# Appendix: Explicit time-step limit for spectral feature-scale simulation

## Statement and conventions

A wafer surface of height $h$ is polished by a pad that touches it everywhere. The axes $x$ and $y$ lie in the wafer plane, and $z$ points from the wafer into the pad. Height is measured along $z$, so a raised feature has larger $h$ and pushes the pad surface inward. The pad is a linear elastic, isotropic half-space with Young's modulus $E$, Poisson ratio $\nu$ and plane-strain modulus $E^*=E/(1-\nu^2)$. The wafer is rigid, slopes are small and friction is left out of the elastic problem. Removal follows Preston's law,

$$\frac{\partial h}{\partial t}=-K_pV\,p ,$$

with a uniform coefficient $K_p$, a uniform sliding speed $V$ and the local contact pressure $p$. The mean pressure $p_0$ is prescribed. Bars denote spatial means, $\eta=h-\bar h$ is the height fluctuation and $q=p-p_0$ the pressure fluctuation. Full contact means $p\ge 0$ everywhere and a pad surface displacement $u=\eta$, measured from its mean.

The grid is uniform and periodic, with spacing $\Delta x$ and an even number $N$ of points per direction. Spatial operators act on the trigonometric interpolant of the grid values, and time advances by forward Euler with step $\Delta t$. Stability means that every initial fluctuation stays bounded as the number of steps grows. The result is

$$\boxed{\;\Delta t\le \Delta t_1=\frac{4\,\Delta x}{\pi K_pVE^*}\;}\qquad\text{(one-dimensional grid)},$$

$$\boxed{\;\Delta t\le \Delta t_2=\frac{\Delta t_1}{\sqrt2}\;}\qquad\text{(square two-dimensional grid with corner modes)}.$$

Each condition is both necessary and sufficient.

For a model oxide line simulation with $\Delta x=$ 1 µm and $V=$ 1 m/s, take an assumed Preston coefficient of 10⁻¹³ $\mathrm{Pa^{-1}}$ and an assumed pad modulus $E^*$ of 100 MPa. The limits are then $\Delta t_1=$ 0.127 s and $\Delta t_2=$ 0.0900 s.

## First derivation: sinusoidal elastic fields and amplification factors

### Pad response to one wavelength

Let the profile depend on $x$ alone, and let the pressure fluctuation be $q=q_k\cos kx$ with $k>0$. The pad is in plane strain. Take the Airy stress function

$$\chi=(a+bz)\,e^{-kz}\cos kx ,$$

which is biharmonic and decays with depth. The fluctuating stresses are

$$\sigma_{zz}=\frac{\partial^2\chi}{\partial x^2},\qquad \sigma_{xx}=\frac{\partial^2\chi}{\partial z^2},\qquad \sigma_{xz}=-\frac{\partial^2\chi}{\partial x\,\partial z}.$$

Zero shear at $z=0$ requires $b=ka$. The normal condition $\sigma_{zz}=-q_k\cos kx$ at $z=0$ gives $a=q_k/k^2$. Hence

$$\sigma_{zz}=-q_k(1+kz)e^{-kz}\cos kx,\qquad \sigma_{xx}=-q_k(1-kz)e^{-kz}\cos kx .$$

In plane strain the normal strain is

$$\varepsilon_{zz}=\frac{1}{E^*}\left(\sigma_{zz}-\frac{\nu}{1-\nu}\,\sigma_{xx}\right).$$

The fluctuating displacement vanishes at great depth, so its surface value is minus the integral of the strain:

$$u=-\int_0^\infty\varepsilon_{zz}\,dz=\frac{q_k\cos kx}{E^*}\int_0^\infty\left[(1+kz)-\frac{\nu}{1-\nu}(1-kz)\right]e^{-kz}\,dz .$$

The first bracketed term integrates to $2/k$ and the second to zero. Therefore

$$u=\frac{2q_k}{E^*k}\cos kx .$$

In full contact $u=\eta$, so a height amplitude $\eta_k$ produces the pressure amplitude

$$q_k=\frac{E^*k}{2}\,\eta_k .$$

A shift of the origin gives the same relation for $\sin kx$.

### Decay in continuous time

Subtracting the mean from Preston's law leaves $\partial\eta/\partial t=-K_pVq$. Each amplitude then obeys

$$\frac{d\eta_k}{dt}=-\lambda_k\eta_k,\qquad \lambda_k=\frac{K_pVE^*k}{2}.$$

All nonuniform modes decay, and the decay rate is proportional to wavenumber. The shortest wave on the grid therefore sets the time-step limit.

### Amplification on the grid

The domain length is $L=N\Delta x$, and the wavenumbers of the interpolant are

$$k_m=\frac{2\pi m}{N\Delta x},\qquad m=0,1,\dots,\frac N2 .$$

The largest is $k_{\max}=\pi/\Delta x$. Its grid values are proportional to $(-1)^j$, a sawtooth that changes sign from point to point.

One forward Euler step multiplies the amplitude of each mode by

$$g_k=1-\lambda_k\Delta t=1-\frac{K_pVE^*k\,\Delta t}{2}.$$

Since $\lambda_k\ge0$, no factor exceeds $1$. The modes are independent, so every fluctuation stays bounded if and only if $g_k\ge-1$ for all of them. The strictest case is $k=k_{\max}$:

$$\frac{K_pVE^*}{2}\,\frac{\pi}{\Delta x}\,\Delta t\le2
\quad\Longleftrightarrow\quad
\Delta t\le\frac{4\Delta x}{\pi K_pVE^*}.$$

At equality the sawtooth has $g=-1$: it changes sign at every step and keeps its magnitude. A strict inequality makes every nonuniform mode decay. With $\Delta t\le\Delta t_1/2$ all factors are nonnegative, and no mode changes sign.

### Square grid

For a mode $\cos(\mathbf k\cdot\mathbf r)$ in the wafer plane, rotate the axes about $z$ until the new $x$ axis lies along $\mathbf k$. The load is uniform in the other in-plane direction, and the isotropic pad is again in plane strain. The previous response holds with $k=|\mathbf k|$.

The two components of $\mathbf k$ each reach $\pi/\Delta x$. At the corner of the wavenumber square,

$$|\mathbf k|_{\max}=\sqrt{\left(\frac{\pi}{\Delta x}\right)^2+\left(\frac{\pi}{\Delta x}\right)^2}=\frac{\sqrt2\,\pi}{\Delta x}.$$

The corresponding grid function is the checkerboard $(-1)^{i+j}$. Its interpolant is

$$\cos\frac{\pi x}{\Delta x}\cos\frac{\pi y}{\Delta x}
=\frac12\cos\frac{\pi(x+y)}{\Delta x}+\frac12\cos\frac{\pi(x-y)}{\Delta x},$$

and both waves on the right have this largest wavenumber. Replacing $k_{\max}$ in the stability condition gives $\Delta t_2=\Delta t_1/\sqrt2$.

If a filter removes all modes with $|\mathbf k|>\pi/\Delta x$ at every step, the largest retained wavenumber is $\pi/\Delta x$ and the limit returns to $\Delta t_1$. Without the filter, a step of $\Delta t_1$ gives the checkerboard the factor $1-2\sqrt2<-1$, and it grows.

The line for $\Delta t_1$ meets the stability limit $g_k=-1$ at the sawtooth wavenumber, whereas the line for $\Delta t_2$ meets it only at the checkerboard. The plot shows the amplification factor against the scaled wavenumber $|\mathbf k|\Delta x/\pi$, with the time step held fixed along each line. At $\Delta t_1/2$ the factor falls to zero at the sawtooth and stays above $-1$ up to the checkerboard.

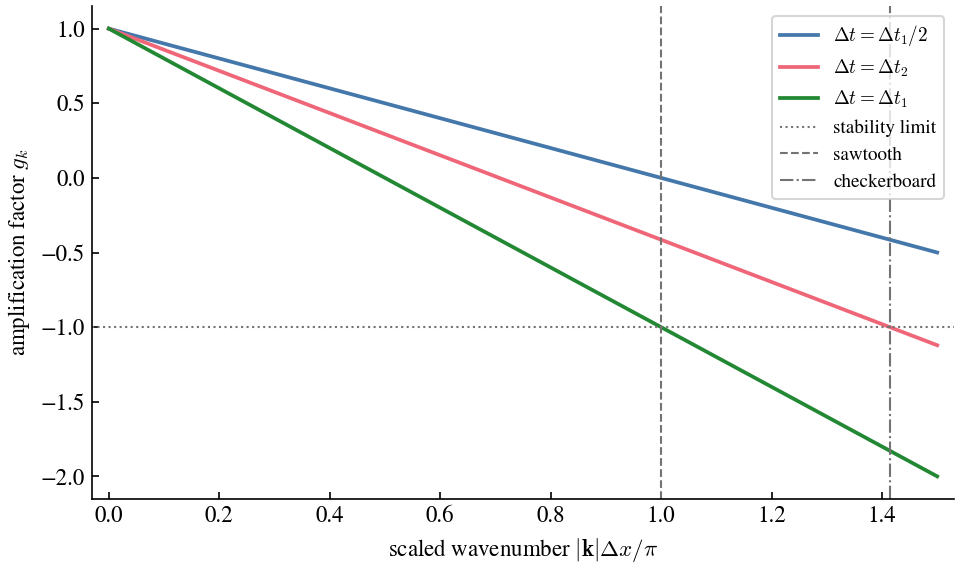

### Consequences for the oxide line grid

The fundamental of a line pattern, with wavelength $\ell$, decays by a factor $e$ in the time $\tau=2/(K_pVE^*k)=\ell/(\pi K_pVE^*)$. In units of the one-dimensional limit,

$$\frac{\tau}{\Delta t_1}=\frac{\ell}{4\Delta x}.$$

The polishing coefficient and the modulus cancel. For a pitch of 64 µm this ratio is 16.

At a step $\Delta t=r\Delta t_1$ the sawtooth factor is $1-2r$. For $r=$ 1.1 it equals -1.2. A sawtooth of amplitude 10⁻⁵ nm on an otherwise flat surface then grows to 0.0910 nm in 50 steps. Full contact under a sawtooth of amplitude $A$ requires $p_0\ge \pi E^*A/(2\Delta x)$. At $p_0=$ 30 kPa this permits amplitudes up to 0.191 nm, so the computed growth takes place within the full-contact model.

## Second derivation: point loads, a square root and a row-sum bound

This route starts from the response to a concentrated force. It finds the largest eigenvalue of the grid operator from its matrix entries.

### From point loads to a surface operator

By Boussinesq's solution, a normal point force $P$ on a frictionless half-space displaces the surface at distance $r$ by $P/(\pi E^*r)$. Superpose the forces $q\,dA'$ and define, for $z>0$,

$$\varphi(x,y,z)=\frac{1}{\pi E^*}\int\frac{q(x',y')}{\rho}\,dA',\qquad
\rho^2=(x-x')^2+(y-y')^2+z^2 .$$

The periodic cells are summed over growing discs. Because $q$ has zero mean, the leading far contributions vanish, and the next ones cancel between opposite cells. An additive constant is chosen so that $\varphi$ has zero mean. The function $\varphi$ is an auxiliary potential: it is harmonic for $z>0$ and equals $u$ at $z=0$.

Its normal derivative is

$$-\frac{\partial\varphi}{\partial z}=\frac{1}{\pi E^*}\int\frac{q(x',y')\,z}{\rho^3}\,dA' .$$

The kernel $z/\rho^3$ has the integral $2\pi$ over the plane for each $z>0$, and it concentrates at $\rho=0$ as $z\to0$. For continuous $q$ the surface value is therefore $2q/E^*$.

For a periodic surface function $f$, let $F$ be its bounded periodic harmonic extension into $z>0$, and define $\Lambda f=-\partial F/\partial z$ at $z=0$. The result just found is

$$q=\frac{E^*}{2}\,\Lambda u .$$

### The square of the operator

The function $-\partial F/\partial z$ is itself bounded and harmonic for the smooth interpolants used here, and its surface value is $\Lambda f$. Applying $\Lambda$ again gives

$$\Lambda^2f=\left.\frac{\partial^2F}{\partial z^2}\right|_{z=0}=-\nabla_\parallel^2f,\qquad
\nabla_\parallel^2=\frac{\partial^2}{\partial x^2}+\frac{\partial^2}{\partial y^2}.$$

Green's identity over one periodic cell, with the gradients vanishing at great depth, gives

$$\int f_1\,\Lambda f_2\,dA=\int\nabla F_1\cdot\nabla F_2\,dV .$$

Thus $\Lambda$ is symmetric and nonnegative. It is also fixed by its square. Suppose $-\nabla_\parallel^2f=\kappa^2f$ with $\kappa>0$, and set $w=(\Lambda-\kappa)f$. Then $(\Lambda+\kappa)w=0$, so

$$\int w\,\Lambda w\,dA=-\kappa\int w^2\,dA .$$

The left side is nonnegative and the right side is nonpositive. Hence $w=0$ and $\Lambda f=\kappa f$. For constant $f$, $\Lambda f=0$.

The trigonometric interpolants form a finite-dimensional space that $-\nabla_\parallel^2$ maps into itself. The operator is symmetric there, so the space has a basis of its eigenfunctions. It follows that $\Lambda$ also maps this space into itself. If $B$ is the grid matrix of $-\nabla_\parallel^2$ and $A$ that of $\Lambda$, then $A=B^{1/2}$, the nonnegative square root.

### Entries of the second-derivative matrix

For a profile in $x$, put $\theta=2\pi x/L$. The interpolant that equals $1$ at the origin and $0$ at the other grid points is

$$C(\theta)=\frac1N\left[1+2\sum_{m=1}^{N/2-1}\cos m\theta+\cos\frac{N\theta}{2}\right]
=\frac1N\sin\frac{N\theta}{2}\cot\frac\theta2 .$$

At $\theta_l=2\pi l/N$ with $l\ne0$, the sine factor and its second derivative vanish. The product of first derivatives remains:

$$C''(\theta_l)=\frac2N\cdot\frac N2(-1)^l\cdot\left(-\frac{1}{2\sin^2(\pi l/N)}\right)
=-\frac{(-1)^l}{2\sin^2(\pi l/N)} .$$

At the origin, expansion of the sine and cotangent gives

$$C(\theta)=1-\left(\frac{N^2}{24}+\frac1{12}\right)\theta^2+\cdots,\qquad
C''(0)=-\left(\frac{N^2}{12}+\frac16\right).$$

The entries of $B$ depend on the index difference $l$ and are

$$B_0=\left(\frac{2\pi}{L}\right)^2\left(\frac{N^2}{12}+\frac16\right),\qquad
B_l=\left(\frac{2\pi}{L}\right)^2\frac{(-1)^l}{2\sin^2(\pi l/N)} .$$

Since $B_{-l}=B_l$, the matrix is symmetric.

### Largest eigenvalue from the row sum

The product formula $\sin N\xi=2^{N-1}\prod_{l=0}^{N-1}\sin(\xi+\pi l/N)$, after two logarithmic differentiations, yields

$$\frac{N^2}{\sin^2N\xi}=\sum_{l=0}^{N-1}\frac{1}{\sin^2(\xi+\pi l/N)} .$$

Move the $l=0$ term to the left and let $\xi\to0$. With $1/\sin^2\xi=1/\xi^2+1/3+\cdots$ this becomes

$$\sum_{l=1}^{N-1}\frac{1}{\sin^2(\pi l/N)}=\frac{N^2-1}{3}.$$

The sum of the absolute entries in any row of $B$ is then

$$\sum_l|B_l|=\left(\frac{2\pi}{L}\right)^2\left[\frac{N^2}{12}+\frac16+\frac{N^2-1}{6}\right]
=\left(\frac{2\pi}{L}\right)^2\frac{N^2}{4}=\frac{\pi^2}{\Delta x^2}.$$

By Gershgorin's theorem no eigenvalue of $B$ exceeds this sum. The sawtooth $v_j=(-1)^j$ attains it, because $B_l(-1)^l=|B_l|$ for every $l$ and so $Bv=(\pi^2/\Delta x^2)v$. The largest eigenvalue of $A=B^{1/2}$ is therefore $\alpha_1=\pi/\Delta x$.

On the square grid the matrix is $B\otimes I+I\otimes B$, where $I$ is the identity. Its diagonal entry is $2B_0$, and its two sets of off-diagonal entries do not overlap. The absolute row sum is $2\pi^2/\Delta x^2$, and the checkerboard attains it. The largest eigenvalue of the square root is $\alpha_2=\sqrt2\,\pi/\Delta x$.

### Stability of the matrix iteration

The fluctuation vector evolves as

$$\boldsymbol\eta^{\,n+1}=(I-sA)\,\boldsymbol\eta^{\,n},\qquad s=\frac{K_pVE^*\Delta t}{2}.$$

The matrix $A$ is symmetric with eigenvalues between $0$ and its largest value $\alpha$. If $s\alpha\le2$, all eigenvalues of $I-sA$ lie between $-1$ and $1$, and the Euclidean norm of $\boldsymbol\eta$ cannot grow. If $s\alpha>2$, the sawtooth or checkerboard is multiplied at each step by $1-s\alpha<-1$ and grows without bound. The condition is thus

$$\Delta t\le\frac{4}{K_pVE^*\alpha}.$$

Insertion of $\alpha_1$ and $\alpha_2$ gives $\Delta t_1$ and $\Delta t_2$.

## What each route assumes

**Both routes** use Preston's law with a local pressure, a rigid wafer, small slopes, a frictionless linear elastic half-space and full contact throughout the calculation. They also use a uniform periodic grid with even $N$ and trigonometric interpolation.

**The first route** assumes that sinusoidal fields can be superposed and that each remains a separate mode. This requires uniform $K_pV$. Its extension to two dimensions uses the isotropy of the pad in the wafer plane. Even $N$ enters through the presence of the sawtooth: for odd $N\ge3$ the largest wavenumber is $\pi(N-1)/(N\Delta x)$, and the one-dimensional limit is larger than $\Delta t_1$ by the factor $N/(N-1)$.

**The second route** assumes Boussinesq's point-load solution, zero-mean periodic pressure fluctuations and interpolants smooth enough for $\Lambda$ to be applied twice. Even $N$ enters through the cardinal function $C$ and the alternating signs of the entries of $B$.

The matrix form also covers a fixed, positive, position-dependent $K_p$. Let $D$ be the diagonal matrix of its grid values, with largest value $K_{\max}$. The product $DA$ has the same eigenvalues as the symmetric matrix $D^{1/2}AD^{1/2}$, and for every vector $\mathbf v$

$$0\le\mathbf v^{T}D^{1/2}AD^{1/2}\mathbf v\le\alpha\,\mathbf v^{T}D\,\mathbf v\le\alpha K_{\max}\,\mathbf v^{T}\mathbf v .$$

Replacing $K_p$ by $K_{\max}$ in the time-step limit is therefore sufficient to keep the homogeneous iteration $\boldsymbol\eta^{\,n+1}=(I-\tfrac12VE^*\Delta t\,DA)\boldsymbol\eta^{\,n}$ bounded. The uniform-coefficient premise is needed for the necessity of the boxed limits.